# Inertial sum rule for the refractive index: a model copper film from infrared to X-ray energies

**Conventions.** SI units; fields vary as $e^{-i\omega t}$; photon energy $E=\hbar\omega$. The medium is linear, local, isotropic and non-magnetic. Its permittivity is $\varepsilon=1+\chi=\varepsilon_1+i\varepsilon_2$, and its complex index is $\tilde n=n+ik=\sqrt{\varepsilon}$, with $k\ge 0$ for $E>0$. The electron has charge $-e$ and mass $m$. Integrals of $n-1$ are taken over $E$, so they are areas in eV.

## Problem

A metal film is described by a copper-like model. Each atom carries $Z$ = 29 electrons, the atomic number of Cu. The assumed atom density is $N_{\rm a}$ = 8.5 × 10²² cm$^{-3}$. The electrons form five groups, with $f_j$ electrons per atom in group $j$ and $\sum_j f_j=Z$. Each group is a damped classical oscillator driven by the macroscopic field, with resonance energy $E_j=\hbar\omega_j$ and width $\Gamma_j=\hbar\gamma_j$. All entries of the table are assumed, so every numerical result below belongs to the model.

| $j$ | Group | $f_j$ | $E_j$ (eV) | $\Gamma_j$ (eV) |
|---|---|---|---|---|
| 0 | free | 1 | 0 | 0.05 |
| 1 | d-like | 10 | 20 | 30 |
| 2 | M-like | 8 | 100 | 150 |
| 3 | L-like | 8 | 1200 | 1000 |
| 4 | K-like | 2 | 10000 | 8000 |

**(a)** Find $\chi(E)$. Derive the sum rule $\int_0^\infty (n-1)\,dE=0$ from general premises, and show that the model meets them.

**(b)** Compute $n-1$ and $k$ at 0.1, 2, 15, 100 and 8000 eV. Find the energies at which $n=1$.

**(c)** A table of optical constants covers the window from $E_{\rm L}$ = 0.1 eV in the infrared to $E_{\rm H}$ = 50000 eV in the X-ray range. Predict the window integral
$$W=\int_{E_{\rm L}}^{E_{\rm H}}(n-1)\,dE$$
from the behaviour of $n$ outside the window.

**(d)** Integrate $n-1$ numerically, band by band. Check the sum rule and the prediction for $W$. What share of the negative area lies above $E_{\rm X}$ = 1000 eV?

**(e)** A second film has the same parameters except for the free-electron width $\Gamma_0'$. Its table gives $W'$ = −12.0 eV (a made-up reading). Find $\Gamma_0'$ and the dc resistivity. What uniform offset of $n$ across the window changes $\Gamma_0'$ by the fraction 0.01?

**(f)** Evaluate $\int_0^\infty(\varepsilon_1-1)\,dE$ for the first film, and $\int_0^\infty(n-1)\,dE$ for its free electrons alone with no damping. Explain why neither vanishes.

## Solution

### (a) Susceptibility and sum rule

**Model response.** In a field $F$ the displacement $\xi_j$ of an electron of group $j$ obeys
$$m\left(\ddot\xi_j+\gamma_j\dot\xi_j+\omega_j^2\xi_j\right)=-eF .$$
For a harmonic field, $\xi_j=-eF/[m(\omega_j^2-\omega^2-i\gamma_j\omega)]$. The polarisation is $-eN_{\rm a}\sum_j f_j\xi_j=\varepsilon_0\chi F$. Hence
$$\chi(E)=\sum_{j=0}^{4}\frac{f_jE_{\rm a}^2}{E_j^2-E^2-i\Gamma_jE},\qquad E_{\rm a}=\hbar\omega_{\rm a},\qquad \omega_{\rm a}=\sqrt{\frac{N_{\rm a}e^2}{\varepsilon_0m}} .\tag{1}$$
With the data, $\omega_{\rm a}$ = 1.64 × 10¹⁶ s$^{-1}$ and $E_{\rm a}$ = 10.83 eV.

**Premises.** Continue $E$ to complex values.

1. *Causality.* $\chi$ is analytic for $\operatorname{Im}E>0$ and continuous up to the real axis, except at $E=0$. A real field gives a real polarisation, so $\chi(-E^*)=\chi(E)^*$.
2. *Passivity.* $\operatorname{Im}\chi>0$ for real $E>0$.
3. *Free-electron fall-off.* $\chi=-E_{\rm p}^2/E^2+O(|E|^{-3})$ as $|E|\to\infty$, uniformly in the upper half-plane.
4. *Finite dc conductivity $\sigma_0$.* $E\chi\to iE_\sigma$ as $E\to0$ in the upper half-plane, where $E_\sigma=\hbar\sigma_0/\varepsilon_0\ge0$.

**Step 1: $\tilde n$ is analytic.** A zero of $\varepsilon$ could be a branch point of $\sqrt\varepsilon$, so zeros must be excluded from the upper half-plane.

Put $h=\operatorname{Im}(E\chi)$. By premises 1 and 4, $h$ is harmonic in the upper half-plane and continuous up to the whole real axis. On that axis $h\ge0$, because $\operatorname{Im}\chi$ is odd in $E$ and positive for $E>0$. By premise 3, $h\to0$ at infinity. The minimum principle for harmonic functions then gives $h\ge0$ throughout, and
$$\operatorname{Im}(E\varepsilon)=\operatorname{Im}E+h>0\qquad(\operatorname{Im}E>0).$$
If $\varepsilon$ were zero or a negative real number at such a point, $\operatorname{Im}(E\varepsilon)=\varepsilon\operatorname{Im}E$ would not be positive. So $\varepsilon$ avoids the cut of the principal square root. On the real axis, away from $E=0$, it avoids the cut by premise 2.

The principal root $\tilde n$ is therefore analytic for $\operatorname{Im}E>0$, tends to 1 at infinity and obeys $\tilde n(-E^*)=\tilde n(E)^*$. On the real axis $n$ is even and $k$ is odd.

**Step 2: the contour.** Run along the real axis from $-R$ to $-r$, over the origin on a semicircle of radius $r$, on from $r$ to $R$, and back on a semicircle of radius $R$ in the upper half-plane. By Cauchy's theorem,
$$\oint(\tilde n-1)\,dE=0 .$$

- Large arc. Premise 3 gives $\tilde n-1\simeq-E_{\rm p}^2/(2E^2)$. To leading order the modulus of the contribution is at most $\pi E_{\rm p}^2/(2R)$, which vanishes as $R\to\infty$.
- Small arc. Premise 4 gives $|\tilde n|\simeq\sqrt{E_\sigma/r}$. To leading order the modulus of the contribution is at most $\pi\sqrt{E_\sigma r}$, which vanishes as $r\to0$. For $E_\sigma=0$ it vanishes too, since $r|\tilde n|=\sqrt{r\,|E\varepsilon|}\to0$.
- Real axis. The odd part $ik$ cancels, leaving $2\int_r^R(n-1)\,dE$.

In the limit,
$$\boxed{\int_0^\infty\,[n(E)-1]\,dE=0}\tag{2}$$
The area of $n-1$ where $n>1$ equals the area of $1-n$ where $n<1$. This is the inertial sum rule, valid under premises 1–4. The large arc drops out because $\chi$ has no term in $1/E$: at high frequency the inertial force $m\ddot\xi_j$ dominates the equation of motion.

**Step 3: the model meets the premises.** The poles of (1) lie at
$$E=-\tfrac{i}{2}\Gamma_j\pm\sqrt{E_j^2-\tfrac14\Gamma_j^2}.$$
For $j\ge1$ both are in the lower half-plane. For $j=0$ they are at $0$ and $-i\Gamma_0$. Each term has the symmetry of premise 1, and a positive imaginary part for real $E>0$. The limits of (1) at large and small $E$ give premises 3 and 4, with
$$E_{\rm p}^2=ZE_{\rm a}^2,\qquad E_\sigma=\frac{E_{\rm D}^2}{\Gamma_0},\qquad E_{\rm D}^2=f_0E_{\rm a}^2 .\tag{3}$$

- Plasma energy of all electrons: $E_{\rm p}$ = 58.30 eV.
- Plasma energy of the free electrons: $E_{\rm D}$ = 10.83 eV.
- Conductivity scale: $E_\sigma$ = 2340 eV.
- Resistivity: $\rho=1/\sigma_0=\hbar\Gamma_0/(\varepsilon_0E_{\rm D}^2)$ = 3.17 × 10⁻⁸ Ω m.

### (b) Optical constants and crossings

For real $E$, with $D_j=(E_j^2-E^2)^2+\Gamma_j^2E^2$, Eq. (1) splits into
$$\varepsilon_1-1=E_{\rm a}^2\sum_j\frac{f_j(E_j^2-E^2)}{D_j},\qquad \varepsilon_2=E_{\rm a}^2\sum_j\frac{f_j\Gamma_jE}{D_j}.$$
From $\varepsilon_1=n^2-k^2$, $\varepsilon_2=2nk$ and $|\varepsilon|=n^2+k^2$,
$$n=\sqrt{\frac{|\varepsilon|+\varepsilon_1}{2}},\qquad k=\frac{\varepsilon_2}{2n}.\tag{4}$$
To find the sign of $n-1$ without a square root, form
$$G=\varepsilon_1-1+\tfrac14\varepsilon_2^2=n^2-k^2-1+n^2k^2=(n^2-1)(1+k^2).$$
Then
$$n-1=\frac{G}{(n+1)(1+k^2)} .\tag{5}$$
The denominator is positive, so $n-1$ has the sign of $G$. Equation (4) gives:

| $E$ (eV) | $n-1$ | $k$ |
|---|---|---|
| 0.1 | 22.5 | 99.6 |
| 2 | −0.883 | 5.03 |
| 15 | 0.442 | 0.792 |
| 100 | −0.0617 | 0.0519 |
| 8000 | −2.40 × 10⁻⁵ | 2.51 × 10⁻⁶ |

The signs at the two ends follow from the premises. As $E\to0$, $\tilde n\simeq e^{i\pi/4}\sqrt{E_\sigma/E}$, so $n\simeq\sqrt{E_\sigma/(2E)}>1$; this divergence is integrable. As $E\to\infty$, $n-1\simeq-E_{\rm p}^2/(2E^2)<0$.

Between the ends, a numerical sign scan and root search on $G$ finds three crossings:

- $E_A$ = 0.521 eV, where $n$ falls through 1;
- $E_B$ = 6.13 eV, where $n$ rises through 1;
- $E_C$ = 25.1 eV, where $n$ falls through 1 again.

### (c) The window integral from the two ends

Split (2) at the edges of the window:
$$W=-S_{\rm L}-S_{\rm H},\qquad S_{\rm L}=\int_0^{E_{\rm L}}(n-1)\,dE,\qquad S_{\rm H}=\int_{E_{\rm H}}^\infty(n-1)\,dE .$$

**Infrared end.** Write $\varepsilon=\chi_0+\varepsilon_{\rm b}$, where $\chi_0$ is the term $j=0$ of (1) and $\varepsilon_{\rm b}$ is 1 plus the four bound terms. Premise: $|\varepsilon_{\rm b}|\ll|\chi_0|$ for $E\le E_{\rm L}$. At $E_{\rm L}$, $|\varepsilon_{\rm b}|$ = 4.02 and $|\chi_0|$ = 1.05 × 10⁴, and $|\chi_0|$ grows towards lower energy.

With $y=E/\Gamma_0$,
$$\varepsilon\simeq\chi_0=-\frac{E_{\rm D}^2}{\Gamma_0^2}\,\frac{1}{y(y+i)},$$
$$|\chi_0|=\frac{E_{\rm D}^2}{\Gamma_0^2}\,\frac{1}{y\sqrt{1+y^2}},\qquad \operatorname{Re}\chi_0=-\frac{E_{\rm D}^2}{\Gamma_0^2}\,\frac{1}{1+y^2}.$$
Equation (4) gives
$$n\simeq\frac{E_{\rm D}}{\Gamma_0}\sqrt{\frac{s}{2y(1+y^2)}},\qquad s=\sqrt{1+y^2}-y .$$
The variable $s$ satisfies $1-s^2=2ys$ and $ds/dy=-s/\sqrt{1+y^2}$. Therefore
$$\frac{d}{dy}\arccos s=\frac{s}{\sqrt{1+y^2}\,\sqrt{2ys}}=\sqrt{\frac{s}{2y(1+y^2)}} .$$
So $n\,dE=E_{\rm D}\,d(\arccos s)$, with $s=1$ at $E=0$. Integrating,
$$S_{\rm L}\simeq E_{\rm D}\theta-E_{\rm L},\qquad \cos\theta=\sqrt{1+y_{\rm L}^2}-y_{\rm L},\qquad y_{\rm L}=\frac{E_{\rm L}}{\Gamma_0}.\tag{6}$$
Here $y_{\rm L}$ = 2, $\cos\theta$ = 0.2361 and $\theta$ = 1.3325 rad. Thus

$S_{\rm L}$ = 10.826 eV × 1.3325 − 0.1 eV = 14.325 eV.

**X-ray end.** Premise: $E_{\rm H}^2$ is large compared with $E_{\rm p}^2$ and with every $E_j^2$ and $\Gamma_j^2$. Since $\operatorname{Re}\chi$ is even in $E$ and $\chi^2=O(E^{-4})$,
$$n-1=-\frac{E_{\rm p}^2}{2E^2}+O(E^{-4}),\qquad S_{\rm H}\simeq-\frac{E_{\rm p}^2}{2E_{\rm H}} .\tag{7}$$
With the data,

$S_{\rm H}$ = −(58.30 eV)² / (2 × 50000 eV) = −0.0340 eV.

**Prediction.** Combining (2), (6) and (7),
$$\boxed{W\simeq-E_{\rm D}\theta+E_{\rm L}+\frac{E_{\rm p}^2}{2E_{\rm H}}}\tag{8}$$

$W$ = −14.325 eV + 0.034 eV = **-14.291 eV**.

Equation (8) contains the free-electron parameters and the total electron density, and none of the bound $E_j$ or $\Gamma_j$. As long as the two end premises hold, moving or broadening a bound resonance redistributes $n-1$ inside the window and leaves (8) unchanged.

### (d) Direct integration

Integrate $n-1$ with the full model. Below $E_{\rm H}$ take $n$ from (4) and use $\ln E$ as the variable, which removes the $E^{-1/2}$ singularity. Above $E_{\rm H}$, where $|\chi|\ll1$, use the expansion $n-1\simeq\operatorname{Re}(\chi/2-\chi^2/8)$ and substitute $E=E_{\rm H}/v$, which makes the range finite.

| Band | Sign of $n-1$ | $\int(n-1)\,dE$ (eV) |
|---|---|---|
| $0$ to $E_{\rm L}$ | + | 14.326 |
| $E_{\rm L}$ to $E_A$ | + | 1.643 |
| $E_A$ to $E_B$ | − | -3.637 |
| $E_B$ to $E_C$ | + | 6.047 |
| $E_C$ to $E_{\rm X}$ | − | -16.956 |
| $E_{\rm X}$ to $E_{\rm H}$ | − | -1.389 |
| $E_{\rm H}$ to $\infty$ | − | -0.034 |

- The positive bands sum to **22.016 eV** and the negative bands to **-22.016 eV**. The magnitudes agree within one part in $10^6$, which confirms (2).
- The five bands inside the window sum to $W$ = -14.292 eV. This differs from (8) by 3.8 × 10⁻⁴ eV, the combined error of the two end approximations.
- The range above $E_{\rm X}$ holds **6.5 %** of the negative area.
- The range below $E_{\rm L}$ holds 65 % of the positive area, which is more than half.

A correct table for this film therefore does not integrate to zero over its own window. It must be compared with (8), which accounts for both missing ends.

The band-by-band integration can be seen in a plot of $E\,(n-1)$ for the first film on a logarithmic energy axis, where equal areas contribute equally to (2) because $(n-1)\,dE=E\,(n-1)\,d\ln E$. The two positive lobes balance the two negative ones, with sign changes at 0.521, 6.13 and 25.1 eV. The window from $E_{\rm L}$ to $E_{\rm H}$ leaves out most of the first positive lobe, an area of 14.326 eV, but only 0.034 eV of the negative tail, so $W$ is negative.

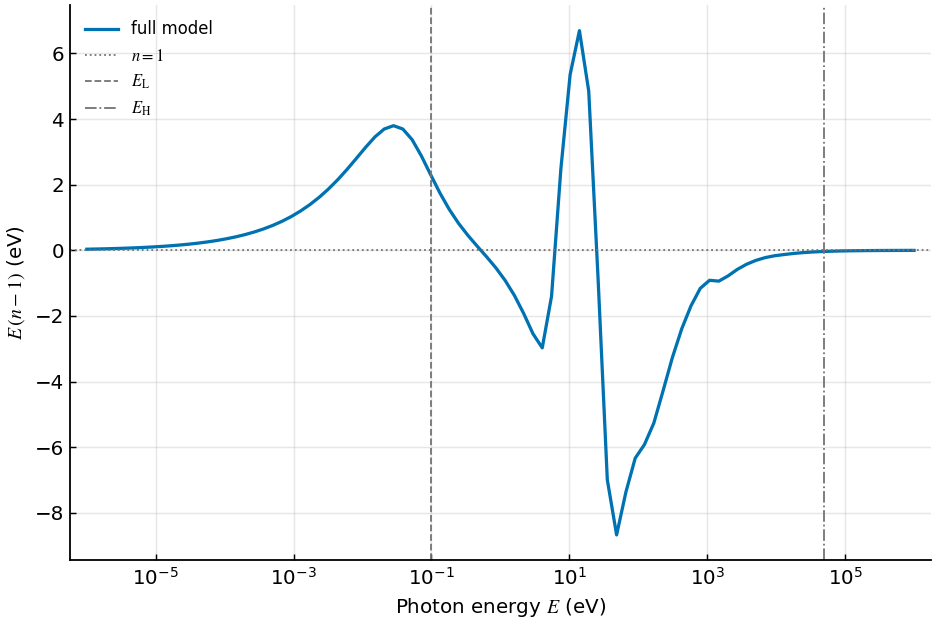

### (e) Free-electron width of the second film

$E_{\rm D}$ and $E_{\rm p}$ are unchanged. Solve (8) for the angle:
$$\theta'=\frac{1}{E_{\rm D}}\left(E_{\rm L}+\frac{E_{\rm p}^2}{2E_{\rm H}}-W'\right).$$
With $s=\cos\theta'$, the relation $1-s^2=2ys$ gives $y_{\rm L}'=\sin^2\theta'/(2\cos\theta')$. Hence, for $0<\theta'<\pi/2$,
$$\Gamma_0'=\frac{2E_{\rm L}\cos\theta'}{\sin^2\theta'},\qquad \rho'=\frac{\hbar\Gamma_0'}{\varepsilon_0E_{\rm D}^2}.\tag{9}$$
With the data,

$\theta'$ = (0.1 eV + 0.034 eV + 12.000 eV) / 10.826 eV = 1.121 rad.

This lies in the allowed range, and (9) gives

$\Gamma_0'$ = **0.107 eV**, $\rho'$ = **6.80 × 10⁻⁸ Ω m**.

The resistivity is 2.15 times that of the first film. As a check, numerical integration of the full model with this width gives $W'$ = -12.001 eV. A larger width lowers $y_{\rm L}$ and $\theta$, so less positive area lies below the window and the window integral is less negative.

**Sensitivity.** From (9), $d\ln\Gamma_0'/d\theta'=-(\tan\theta'+2\cot\theta')$, and $d\theta'/dW'=-1/E_{\rm D}$. Therefore
$$\frac{d\ln\Gamma_0'}{dW'}=\frac{\tan\theta'+2\cot\theta'}{E_{\rm D}},$$
which equals 0.280 eV$^{-1}$.

A uniform offset $\Delta n$ across the window shifts $W'$ by $\Delta n\,(E_{\rm H}-E_{\rm L})$. To first order, a fractional change of 0.01 in $\Gamma_0'$ corresponds to a shift of 0.0357 eV, and so to

$\Delta n$ = 0.0357 eV / $(E_{\rm H}-E_{\rm L})$ = **7.1 × 10⁻⁷**.

The sum rule weights equal energy intervals equally. The range above $E_{\rm X}$ makes up 98 % of the width of the window, and so contributes that share of the shift.

### (f) Two integrals that do not vanish

**Permittivity of the conductor.** Apply the contour of (a) to $\chi$. The large arc vanishes by premise 3. At the origin $\chi\simeq iE_\sigma/E$ has a pole, whereas $\tilde n$ has an inverse square root. On the small arc put $E=re^{i\varphi}$, with $\varphi$ running from $\pi$ to $0$:
$$\int\frac{iE_\sigma}{E}\,dE=iE_\sigma\int_\pi^0 i\,d\varphi=\pi E_\sigma .$$
The real axis gives $2\int_0^\infty(\varepsilon_1-1)\,dE$, and the total is zero. So
$$\int_0^\infty(\varepsilon_1-1)\,dE=-\frac{\pi}{2}E_\sigma=-\frac{\pi\hbar\sigma_0}{2\varepsilon_0}.\tag{10}$$
For the first film this is **−3680 eV**. The integral of $\varepsilon_1-1$ is fixed by the dc conductivity, while that of $n-1$ vanishes for any finite $\sigma_0$.

**Undamped free electrons.** Take $\varepsilon=1-E_{\rm D}^2/E^2$. Then $n=0$ below $E_{\rm D}$ and $n=\sqrt{1-E_{\rm D}^2/E^2}$ above it. With $z=E/E_{\rm D}$,
$$\int_0^\infty(n-1)\,dE=-E_{\rm D}+E_{\rm D}\left[\sqrt{z^2-1}-\arccos\frac1z-z\right]_1^\infty=-\frac{\pi}{2}E_{\rm D}.$$
This is **−17.0 eV**. Here $n<1$ at every positive energy, so nothing balances the deficit. Premise 4 fails: $E\chi=-E_{\rm D}^2/E$ diverges, $\tilde n\simeq iE_{\rm D}/E$ has a pole, and the small arc contributes $\pi E_{\rm D}$.

Now keep the damping and let $\Gamma_0\to0$ after integrating, at fixed $E_{\rm L}\ll E_{\rm D}$. In (6), $y_{\rm L}\to\infty$ and $\theta\to\pi/2$, so
$$\int_0^{E_{\rm L}}n\,dE\to\frac{\pi}{2}E_{\rm D}.$$
The low-energy peak of $n$ narrows towards $E=0$ and keeps this area. It cancels the deficit $-\pi E_{\rm D}/2$ of the undamped gas and restores (2).